# Two routes to one length

A semiconductor layer between metal contacts A and B carries a field $F$ because their zero-field barriers differ by $\Delta^0$. A continuum model gives $F$ at two thicknesses $d$ (a) and, separately, each contact's response to a field (b). Gap states are metal states reaching into the semiconductor.

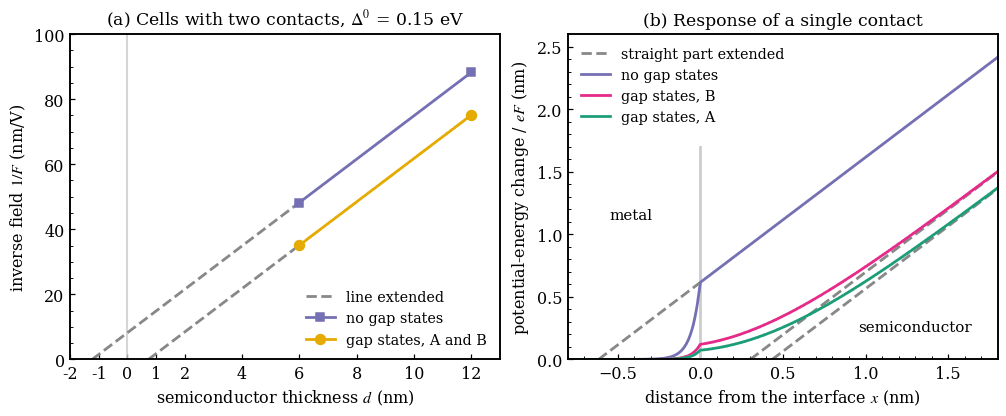

**1. Which voltage is hidden in the yellow line's slope?**

Between the circles, $1/F$ rises by about 40 nm/V over 6 nm. The inverse slope, $6/40=0.15$ V, is $\Delta^0/e$.

**2. What does its extension to zero tell you?**

Call the crossing $d_0$. The line says $F=\Delta^0/[e(d-d_0)]$: the layer acts as a capacitor thinner by $d_0$.

**3. Can (b) predict $d_0$?**

Follow the dashed extensions of the magenta and teal curves to zero. They mark effective capacitor plates about 0.3 and 0.45 nm inside the semiconductor. Together they thin the capacitor by 0.75 nm; check this against your crossing in (a).

**4. Why does the blue extension in (b) end so deep in the metal, where the curve itself has already vanished?**

The model's permittivity is 11.7 in the semiconductor and 1 in the metal, so the field change jumps 11.7-fold on entering the metal. The screening length, 0.053 nm, counts as $11.7\times0.053\approx0.62$ nm of semiconductor. Two such contacts set the blue line's crossing in (a).